Return flux of an etch product in a deep hole: inferring CO blocking from etch rates in a carbon mask

1. The problem and the data

A volatile product that leaves the floor of a hole either escapes through the mouth or comes back to the floor. We derive the flux that comes back and use it in a model in which returning CO blocks the etching of an amorphous carbon mask. The two parameters of that model are then inferred from etch rates at several depths.

Round holes of diameter d = 80 nm are etched into the mask with an oxygen plasma. The aspect ratio is A = L/d, where L is the depth. The rate v is the instantaneous speed at which the floor recedes at that depth. The following readings are made for the exercise and rounded as data are.

Point | L (nm) | A | v (nm/s)
1 | 400 | 5 | 8.4
2 | 800 | 10 | 7.2
3 | 1600 | 20 | 6.3
4 | 2400 | 30 | 5.5
5 | 3200 | 40 | 5.2

Each rate has an independent relative standard error ε = 2 %, rounding included. The diameter is common to all five points and has a relative standard error of 3 %. The depths are taken as free of error. For the model film we assume a carbon atom density n = 8 × 10²² cm⁻³, with an assumed relative standard error of 5 %. All absolute fluxes below rest on this density and belong to the model film.

Three quantities are sought, each with its error: the CO flux Jᵣ that returns to the floor, the rate v₀ that the floor would have without returning CO, and the return flux Jₕ that would halve the rate.

2. Premises of the transport model

A flux is a number of molecules per unit area and time, counted in one direction.

(a) The hole is a straight cylinder with a flat floor, and the fluxes are steady at each depth.

(b) Each carbon atom removed from the floor leaves as one CO molecule, so the floor creates CO at the flux J = nv. The walls create none.

(c) Molecules fly in straight lines between surfaces. They neither collide nor react in flight.

(d) Walls and floor re-emit every CO molecule that arrives. New and re-emitted molecules leave with the cosine law, without memory of their direction of arrival.

(e) The floor is one zone. Its emission is uniform, and the flux arriving on it is averaged over its area.

(f) No CO enters through the mouth, either from the plasma or from the top of the mask.

3. The balance at the floor

Let K be the probability that a molecule leaving the floor passes out through the mouth before it touches the floor again, with any number of wall collisions on the way. This is the Clausing transmission probability of the tube. Since the walls lose nothing, the remaining fraction 1 − K comes back.

The floor emits the new molecules and the returned ones, J + Jᵣ in all. By premises (b) and (f), the whole return flux comes from this emission, so

Jᵣ = (1 − K)(J + Jᵣ).

Solving for Jᵣ gives

Jᵣ = gJ, with g = 1/K − 1. (1)

The total emission of the floor is therefore J/K, and the flux through the mouth is K times this, which is J. In the steady state the hole exports all the CO that it makes, whatever its depth. A small K raises the amount of CO inside until the export matches the production.

The factor g also counts the returns of a single molecule. The probability of at least m returns is (1 − K)ᵐ. The sum of these probabilities over all positive integers m is the mean number of returns, and it equals 1/K − 1.

4. The transmission probability of a round hole

In this section lengths are measured in diameters, so that the floor is at x = 0 and the mouth at x = A. The fraction of the floor's emission that flies straight through the cross-section at height x is the view factor between two equal coaxial discs:

F(x) = [√(1 + x²) − x]². (2)

A fraction −F′(x) dx thus lands first on the wall ring between x and x + dx. The ring has area π dx and the floor has area π/4. By the reciprocity of view factors, a molecule leaving the wall flies straight through a given cross-section at distance x with probability

P(x) = −F′(x)/4 = (1 + 2x²)/[2√(1 + x²)] − x.

Its probability per unit length of landing on the wall at distance x is G(x) = −P′(x) for x > 0, with G(−x) = G(x).

Let w(x) be the flux on the wall divided by the total emission flux of the floor. The wall receives molecules from the floor and from the rest of the wall, and the mouth receives them from the floor and from the wall. With integrals running from 0 to A,

w(x) = P(x) + ∫ G(x − y) w(y) dy,
K = F(A) + 4 ∫ w(x) P(A − x) dx. (3)

A molecule leaving the wall must reach the floor, the mouth or the wall, so P(x) + P(A − x) + ∫ G(x − y) dy = 1. Put w = 1/2 + u and q(x) = [P(x) − P(A − x)]/2. Then (3) becomes

u(x) − ∫ G(x − y) u(y) dy = q(x),
K = [1 + F(A)]/2 − 4 ∫ u(x) q(x) dx. (4)

The second line uses the fact that u, like q, is odd about half depth.

We approximate u by the straight line aφ(x), with φ = A/2 − x, and keep this linear wall profile as a further premise. The coefficient a is fixed by Galerkin's condition: the first line of (4) must hold after it is multiplied by φ and integrated over the wall. Integration by parts gives

φ(x) − ∫ G(x − y) φ(y) dy = A q(x) + [F(x) − F(A − x)]/4.

Let I₁ be the integral of φq, and I₂ the integral of φ times this last expression. With S = √(1 + A²),

I₁ = [A³ + (2 − A²)S − 2]/12,
I₂ = (AS − asinh A)/8. (5)

Galerkin's condition reads a = I₁/I₂, and the second line of (4) becomes

K = 1 + A² − AS − 4I₁²/I₂. (6)

As a check, take A = 5, divide the wall into 40 equal rings with a constant w on each, and average the first line of (3) over every ring. The resulting linear system gives K = 0.1917, against 0.1910 from (6).

For large A, I₁ = A/8 − 1/6 + O(1/A) and I₂ = A²/8 + O(ln A). Hence 4I₁²/I₂ ≈ 1/2 − (4/3)/A, while 1 + A² − AS = 1/2 + O(1/A²). The halves cancel, and to leading order

K ≈ (4/3)/A, Jᵣ ≈ (3/4)AJ. (7)

A random walk gives the same coefficient. The mean square step along the axis is the integral of x²G(x) over all x, which is 2/3. The wall has area π per unit length, so the net flow along a long tube is −π(1/2)(2/3) dw/dx. With w falling from 1 at the floor to 0 at the mouth, this flow is (1/3)π/A. Division by the floor area π/4 gives K = (4/3)/A.

5. The return flux from the data

Equations (1) and (6) turn each rate into a return flux, Jᵣ = gnv. This step needs no assumption about what the returning CO does to the etch. Fluxes in the table are in cm⁻² s⁻¹.

A | K | g | (3/4)A | J | Jᵣ
5 | 0.191 | 4.24 | 3.75 | 6.72 × 10¹⁶ | 2.85 × 10¹⁷
10 | 0.109 | 8.14 | 7.50 | 5.76 × 10¹⁶ | 4.69 × 10¹⁷
20 | 0.0595 | 15.8 | 15 | 5.04 × 10¹⁶ | 7.97 × 10¹⁷
30 | 0.0410 | 23.4 | 22.5 | 4.40 × 10¹⁶ | 1.03 × 10¹⁸
40 | 0.0313 | 31.0 | 30 | 4.16 × 10¹⁶ | 1.29 × 10¹⁸

From the first point to the last, the production J falls by a factor of 1.62, yet the return flux rises by a factor of 4.53. The deep-hole value (3/4)A lies below g by 11 % at the first point and by 3.2 % at the last. The fit below uses the full g.

The fluxes also allow a check of premise (c) for collisions between CO molecules. Take molecules of mass M = 28 amu that leave the surfaces thermalized at T = 300 K, with mean speed U = √[8kT/(πM)], where k is Boltzmann's constant. Because w(x) + w(A − x) = 1 and w cannot be negative, no part of the wall emits a larger flux than the floor. The CO density is therefore at most that of an equilibrium gas with the one-way flux J/K, namely N = 4J/(KU).

In the deepest hole N = 1.1 × 10¹⁴ cm⁻³, which corresponds to a pressure NkT = 0.46 Pa. With an assumed collision cross-section Ω = 0.4 nm², the mean free path 1/(√2 NΩ) is 1.6 cm, more than 1000 times the depth.

6. A rate law with blocking by returning CO

To connect the return flux to the rate, let the floor carry Nₛ sites per unit area, of which a fraction θ holds a returned CO molecule. A returning molecule that meets a free site stays there for a mean time τ and then desorbs. One that meets an occupied site is re-emitted at once, and newly made molecules also leave at once. Every arrival eventually leaves again, so premise (d) and equation (1) still hold.

In the steady state adsorption balances desorption:

Jᵣ(1 − θ) = Nₛθ/τ, so θ = Jᵣ/(Jᵣ + Jₕ), with Jₕ = Nₛ/τ.

Let etching proceed on the free sites, so that v = v₀(1 − θ). The rate is then halved at Jᵣ = Jₕ, as the definition of Jₕ requires. We take v₀ and Jₕ to be independent of depth. This premise means that the supply of ions and oxygen does not change the rate as the hole deepens, and it assigns the whole depth dependence to CO.

Write Jₕ = nvₕ, which defines a speed vₕ. Then Jᵣ/Jₕ = gv/vₕ, the density cancels, and

v + gv²/vₕ = v₀. (8)

The positive root is

v = 2v₀/[1 + √(1 + 4Bg)], with B = v₀/vₕ. (9)

For large A, equations (7) and (9) give v ≈ √[(4/3)v₀vₕ/A] and Jᵣ ≈ n√[(3/4)Av₀vₕ]. In this limit the ratio Jᵣ/J grows in proportion to A, but the return flux itself grows as √A, because blocking reduces the production.

7. Inferring the parameters

Equation (8) is linear in v₀ and 1/vₕ, so two depths give a first estimate. Subtracting the equations for points 1 and 5 yields

vₕ = (g₅v₅² − g₁v₁²)/(v₁ − v₅) = 168 nm/s,

and substitution in (8) gives v₀ = 10.2 nm/s.

To use all five points, we minimize the sum of the squared residuals rᵢ = ln(measured rate/model rate). The points carry equal weight because their relative errors are equal. For a trial value of B, each point supplies its own estimate of ln v₀ through (9):

zᵢ = ln(vᵢ[1 + √(1 + 4Bgᵢ)]/2),

with all speeds expressed in the same unit. The best ln v₀ for that B is the mean of the zᵢ, and the residuals are their deviations from the mean. What remains is a search in the single variable B. Its result is

B = 0.0614, v₀ = 10.1 nm/s, vₕ = 164 nm/s,

and hence Jₕ = 1.31 × 10¹⁸ cm⁻² s⁻¹.

A | measured v (nm/s) | model v (nm/s) | r (%) | θ
5 | 8.4 | 8.28 | 1.5 | 0.176
10 | 7.2 | 7.36 | -2.2 | 0.268
20 | 6.3 | 6.26 | 0.6 | 0.377
30 | 5.5 | 5.59 | -1.6 | 0.444
40 | 5.2 | 5.11 | 1.7 | 0.492

The fit has χ² = Σrᵢ²/ε² = 3.2. Five points and two parameters leave three degrees of freedom, for which Gaussian errors give an expected χ² of 3 with a standard deviation of 2.4. The readings are thus compatible with the model.

The fit of (9) to the five readings is plotted against depth, with g from (1) and (6) and with d = 80 nm, v₀ = 10.1 nm/s and vₕ = 164 nm/s held fixed. The model rate falls steeply from v₀ in shallow holes and then ever more slowly, and the readings scatter on both sides of it. The curve reaches v₀/2, where the return flux equals Jₕ, just beyond the deepest hole, which has θ = 0.492.

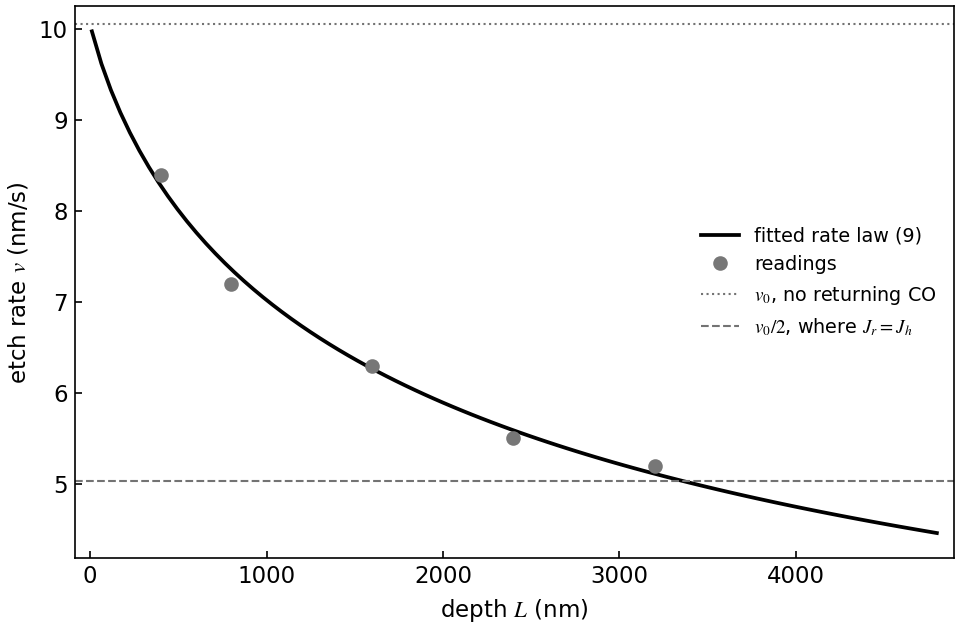

The rates depend on Nₛ and τ through their ratio, so they cannot separate the two. With an assumed site density Nₛ = 10¹⁵ cm⁻², the residence time of the model is τ = Nₛ/Jₕ = 0.76 ms.

8. How the rate errors carry through

We work to first order in the errors and residuals, and δln denotes a small relative change. Write (8) as v(1 + gv/vₕ) = v₀ and take the logarithmic differential. Since θ = (gv/vₕ)/(1 + gv/vₕ), the result is

(1 + θ) δln v = δln v₀ + θ(δln vₕ − δln g).

With the abbreviation b = θ/(1 + θ), this becomes

δln v = (1 − b) δln v₀ + b δln vₕ − b δln g. (10)

At fixed geometry the right side is a straight line in b, which we call ℓ(b). Its value at b = 0 is δln v₀, and its value at b = 1 is δln vₕ. If the readings have relative errors eᵢ, the fit responds with the ordinary least-squares line through the points (bᵢ, eᵢ):

ℓ(b) = Σ cᵢ(b) eᵢ, with cᵢ(b) = 1/5 + (b − bₘ)(bᵢ − bₘ)/Q. (11)

Here bₘ = 0.254 is the mean of the bᵢ, and Q = Σ(bᵢ − bₘ)² = 0.0216 measures their spread. The weights cᵢ(0) and cᵢ(1) give the relative changes of v₀ and vₕ per unit relative change of reading i.

Point | bᵢ | cᵢ(0), for v₀ | cᵢ(1), for vₕ
1 | 0.150 | 1.43 | -3.40
2 | 0.211 | 0.71 | -1.29
3 | 0.274 | -0.03 | 0.87
4 | 0.308 | -0.43 | 2.03
5 | 0.330 | -0.68 | 2.79

A first reading that is too high steepens the apparent decline of the rate. The fit takes this for stronger blocking and lowers vₕ. A last reading that is too high does the opposite. Each set of weights sums to 1, so a calibration error common to all rates changes v₀ and vₕ by the same factor and leaves B unchanged.

For independent errors, the variance of ℓ(b) is ε² times the sum of the squared weights. The cross terms vanish because the deviations bᵢ − bₘ sum to zero, which leaves

σ(b)² = ε²[1/5 + (b − bₘ)²/Q]. (12)

The relative standard errors are σ(0) = 3.6 % for v₀ and σ(1) = 10 % for vₕ. The second is 5.1 times the error of one reading. The reason lies in (10): since θ < 1, every data point has b < 1/2, and vₕ is read from the line by extrapolating to b = 1.

The covariance of ln v₀ and ln vₕ is ε²Σcᵢ(0)cᵢ(1) = ε²[1/5 − bₘ(1 − bₘ)/Q]. It corresponds to a correlation coefficient of -0.94. An overestimate of v₀ therefore tends to come with an underestimate of vₕ.

9. Errors in the geometry and the density

An error in d changes all five aspect ratios together. With γ = A g′(A)/g, it produces δln g = −γ δln d. By (10), a change in g shifts the logarithm of the model rate by −b δln g, which the fit treats as a data error

eᵢ = bᵢ δln gᵢ = −bᵢγᵢ δln d.

Inserting this in (11) gives

δln vₕ = C δln d, with C = −Σ cᵢ(1) bᵢγᵢ. (13)

In the deep limit γ = 1, so the eᵢ lie on a straight line through the origin. Then v₀ is unaffected and C = −1. With (6), γ is 0.936 at the first point and 0.977 at the last, and C = −0.999. A diameter that is taken too large understates the return flux, and the fit compensates with a smaller Jₕ.

The density does not enter the fit, but it multiplies vₕ in Jₕ = nvₕ. The error of Jₕ thus has three independent parts: 10.2 % from the rates, 3.0 % from the diameter and 5 % from the density. Added in quadrature they give 12 %, with the rates as the largest part.

The return flux obtained directly from one reading, Jᵣ = gnv, obeys

δln Jᵣ = δln n + δln v − γ δln d.

At the deepest point the quadrature sum is 6.1 %. This is smaller than the error of Jₕ because no extrapolation is involved.

The effect of the deep-hole formula (7) follows from repeating the fit with (3/4)A in place of g. That fit gives v₀ = 9.82 nm/s and vₕ = 166 nm/s. For these data, both shifts are smaller than the standard errors from (12).

10. A prediction and the choice of a further measurement

At a depth of 4800 nm, where A = 60, equations (6) and (9) give g = 46.1 and v = 4.46 nm/s. This point has b = 0.358, and (12) gives a relative standard error of 1.7 % from the rate readings. The predicted rate is more precise than either parameter, because their anticorrelated errors partly cancel near the measured range.

Now let a sixth reading with the same ε be added at some value b. The mean becomes (5bₘ + b)/6, the spread becomes Q + (5/6)(b − bₘ)², and 1/5 in (12) becomes 1/6. A reading at A = 60 would reduce the error of vₕ from the rates to 8.4 %. A reading on an open surface with the same v₀, where K = 1 and g = b = 0, would reduce it to 5.8 %. The open surface is the better choice because it lies farther from bₘ and widens the spread more.

Under premises (a) to (f), the linear wall profile and the assumed density, the readings give a return flux of 1.29 × 10¹⁸ cm⁻² s⁻¹ in the deepest hole, with a relative standard error of 6.1 %. That is 31.0 times the flux that the floor creates. With the blocking law added, they give the model parameters v₀ = (10.1 ± 0.4) nm/s and Jₕ = 1.3 × 10¹⁸ cm⁻² s⁻¹, the latter with a relative standard error of 12 %.